Ground-return resonance between a pedestal strap and the wall sheath

RF current collected by a pedestal can reach the grounded chamber by two routes: through the pedestal's ground strap, or through the plasma below the pedestal and the sheath at the wall. The first route is inductive and the second capacitive, so the two currents oppose each other and either one can exceed the current that feeds them. This page derives the wall fraction, first without losses and then with them.

1. Premises and conventions

- The discharge above the pedestal feeds it a current i(t) = I₀ cos ωt. The amplitude I₀ is imposed. Current that goes from the upper discharge straight to the wall is not part of i.
- The chamber wall is one equipotential, the ground. The pedestal body is at voltage v(t) relative to it.
- All paths are short compared with the wavelength, so each branch carries a single current. The branches have no mutual inductance.
- The strap has inductance L and carries i_s from pedestal to ground.
- The lower route carries i_w from pedestal to ground. It crosses a sheath at the pedestal's side, the lower plasma and a sheath at the wall. Each sheath is a vacuum gap of fixed width that carries displacement current alone. The lower plasma is a conductor without inductance.
- Losses are zero in sections 3 and 4. Section 5 adds a resistance to each branch.

2. Capacitance of the wall route

A gap of area A and width s, with a uniform field, has capacitance ε₀A/s. Call the two sheath capacitances C_e (pedestal side) and C_w (wall). The same current i_w crosses both and their voltages add, so without losses

dv/dt = i_w/C_e + i_w/C_w.

This is i_w = C dv/dt with

C = C_e C_w/(C_e + C_w).

In what follows C means this series value. It tends to the wall-sheath capacitance C_w when C_e/C_w → ∞.

3. Lossless current division

Charge conservation at the pedestal and the two branch laws read

i = i_s + i_w,
v = L di_s/dt,
i_w = C dv/dt.

Both branches join the pedestal to ground, so the same v stands in both laws. Inserting the second line in the third gives

i_w = LC d²i_s/dt².

The first line then becomes an equation for the strap current:

LC d²i_s/dt² + i_s = I₀ cos ωt.

Define x = ω²LC. Try i_s = K cos ωt. Two time derivatives multiply the cosine by −ω², so K(1 − x) = I₀. For x ≠ 1 the driven solution is

i_s = I₀ cos ωt/(1 − x).

The wall current follows from i_w = LC d²i_s/dt² = −x i_s:

i_w = −x I₀ cos ωt/(1 − x).

The sum is I₀ cos ωt, as required. The ratio of amplitudes is the lossless wall fraction:

|I_wall/I| = ω²LC/|1 − ω²LC|.

A free oscillation at ω₀ = 1/√(LC) could be added to the driven solution. Section 5 shows that it dies out once there is resistance, which is why the driven part defines the steady state.

At ω = ω₀ we have x = 1 and the trial solution fails. The equation is then solved by

i_s = (I₀ω₀t/2) sin ω₀t.

To check this, note that the second derivative of t sin ω₀t is 2ω₀ cos ω₀t − ω₀² t sin ω₀t. Multiplying by LC = 1/ω₀² and adding t sin ω₀t leaves (2/ω₀) cos ω₀t, and the prefactor I₀ω₀/2 turns this into I₀ cos ω₀t. The divergence of the fraction therefore means a circulating current whose envelope grows linearly in time.

4. What the lossless formula says about a strap

Because i_w = −x i_s, the two branch currents are in antiphase. Three ranges follow.

- For x < 1/2 the wall fraction x/(1 − x) is below 1.
- For 1/2 < x < 1 it is above 1. The strap carries 1/(1 − x) times the feed current, and the excess returns to the pedestal through the wall route.
- For x > 1 the fraction is x/(x − 1). It is again above 1 and falls towards 1 as x → ∞.

The response to a small change of L at fixed ω and C comes from the logarithm of the fraction f. Below resonance ln f = ln x − ln(1 − x), so

d ln f/d ln L = x d ln f/dx = 1 + x/(1 − x) = 1/(1 − x).

Above resonance ln f = ln x − ln(x − 1), which gives 1 − x/(x − 1) = 1/(1 − x) as well. A rise of L thus raises the wall fraction below resonance and lowers it above.

For a doubled inductance x becomes 2x. If the original x is below 1/2,

f(2x)/f(x) = 2(1 − x)/(1 − 2x).

Since 1 − x > 1 − 2x, this ratio is greater than 2: doubling L more than doubles the wall fraction. A strap that starts at x = 1/2 is brought exactly to the resonance.

5. Losses

Put a resistance R_s in series with L and a resistance R_w in series with C.

First consider the free oscillation. With no feed current i_w = −i_s, and equating the branch voltages and differentiating once gives

L d²i_s/dt² + (R_s + R_w) di_s/dt + i_s/C = 0.

The two exponential rates have sum −(R_s + R_w)/L and product 1/(LC). A negative sum and a positive product put both real parts below zero, so the free part decays and the driven part remains.

For the driven part use complex amplitudes with time factor exp(+jωt), the physical current being the real part. The branch impedances are

Z_s = R_s + jωL,
Z_w = R_w − j/(ωC).

Equal branch voltages mean Z_s I_s = Z_w I_w. Together with I = I_s + I_w this gives

I_w/I = Z_s/(Z_s + Z_w),
I_s/I = Z_w/(Z_s + Z_w).

Multiply the impedances by ωC and define

ρ = ωC R_s,
a = ωC (R_s + R_w).

Then ωC Z_s = ρ + jx and ωC Z_w = (a − ρ) − j, and their sum is a + j(x − 1). Taking squared magnitudes,

|I_w/I|² = (ρ² + x²)/(a² + (1 − x)²),
|I_s/I|² = (1 + (a − ρ)²)/(a² + (1 − x)²).

For x ≠ 1 and vanishing resistances the first line returns the lossless fraction. At x = 1 it gives the finite value

|I_w/I| = √(1 + ρ²)/a.

The total resistance in a has replaced the divergence.

This value is not quite the maximum when L is varied at fixed ω, C and resistances. Differentiating the squared fraction with respect to x gives

2[−x² + (1 + a² − ρ²)x + ρ²]/(a² + (1 − x)²)².

The bracket has one positive zero,

x_m = [D + √(D² + 4ρ²)]/2, with D = 1 + a² − ρ².

The derivative is positive below x_m and negative above it, so x_m is the maximum. At x = 1 the bracket equals a², which is positive. Hence x_m > 1: the largest wall fraction occurs at an inductance slightly or strongly above the resonant one, according to the size of a and ρ.

6. Illustration: a worn strap at 27.12 MHz

Take a model silicon nitride reactor driven at 27.12 MHz, whose pedestal is grounded by one strap. All of the following are assumed parameters, so the results belong to the model:

- inductance of the sound strap: 20 nH
- pedestal-side sheath: area 0.15 m², width 1 mm
- wall sheath: area 0.3 m², width 1.5 mm
- resistances: R_s = 0.1 Ω and R_w = 1 Ω

Wear doubles the inductance to 40 nH. The sheaths and resistances are held fixed.

The sheath capacitances are C_e = 1.33 nF and C_w = 1.77 nF. In series they give C = 0.759 nF. The loss parameters are ρ = 0.0129 and a = 0.142.

Sound strap:
- x = 0.441, with resonance at 40.9 MHz
- lossless wall fraction: 0.788
- wall fraction with losses: 0.764
- strap fraction with losses: 1.75

Worn strap:
- x = 0.881, with resonance at 28.9 MHz
- lossless wall fraction: 7.44
- wall fraction with losses: 4.76
- strap fraction with losses: 5.45

With the sound strap the wall route carries less than the feed current. With the worn strap both branches carry more than the feed current, although the drive frequency is still below the resonance.

The pedestal voltage follows from |V/I| = |Z_w| |I_w/I|. It rises from 5.96 V to 37.1 V per ampere of feed current. The power dissipated in R_w is R_w|I_w|²/2 for peak amplitudes, so at fixed feed current it grows by a factor of 38.8.

Further wear would bring the strap to resonance at 45.38 nH, where the wall fraction is 7.03. The maximum, 7.10, lies at 46.30 nH. In this model the resistances thus cap the wall current at 7.10 times the feed current, whatever the strap inductance.

The wall current overtakes the strap current close to the resonance, where both are near their maxima. The curves show the two fractions with losses against the strap inductance L, with the drive frequency held at 27.12 MHz, C at 0.759 nF, R_s at 0.1 Ω and R_w at 1 Ω. Between the sound and the worn strap the wall fraction crosses 1, and from there up to the resonance both branches carry more than the feed current.

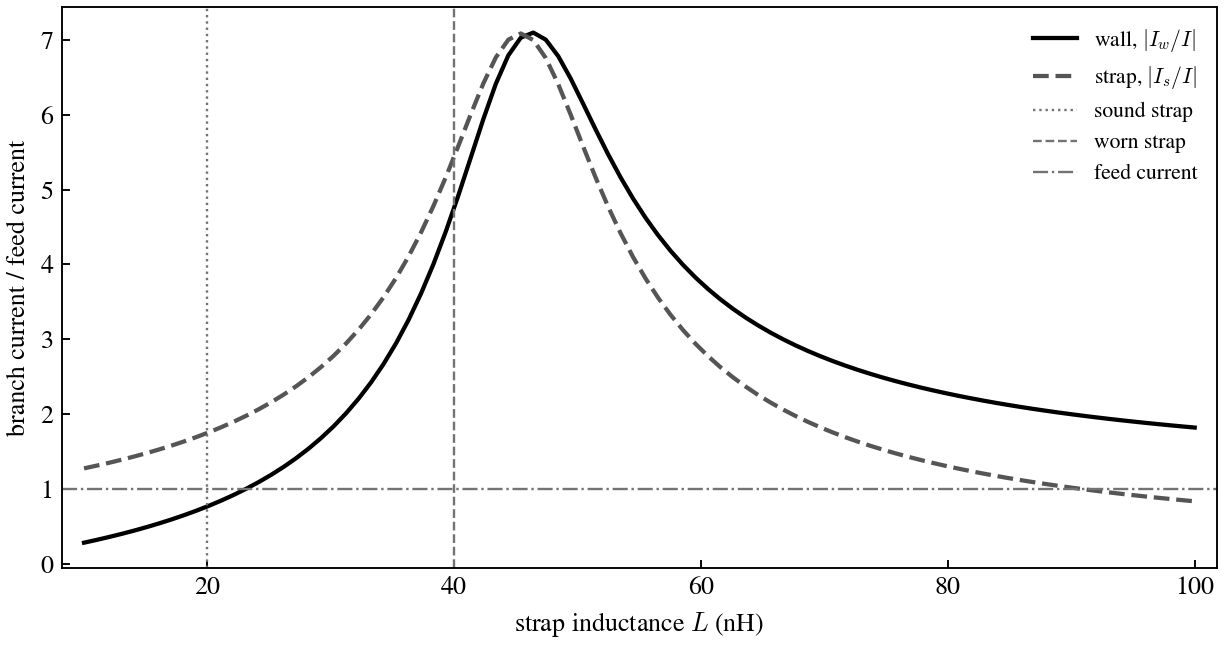

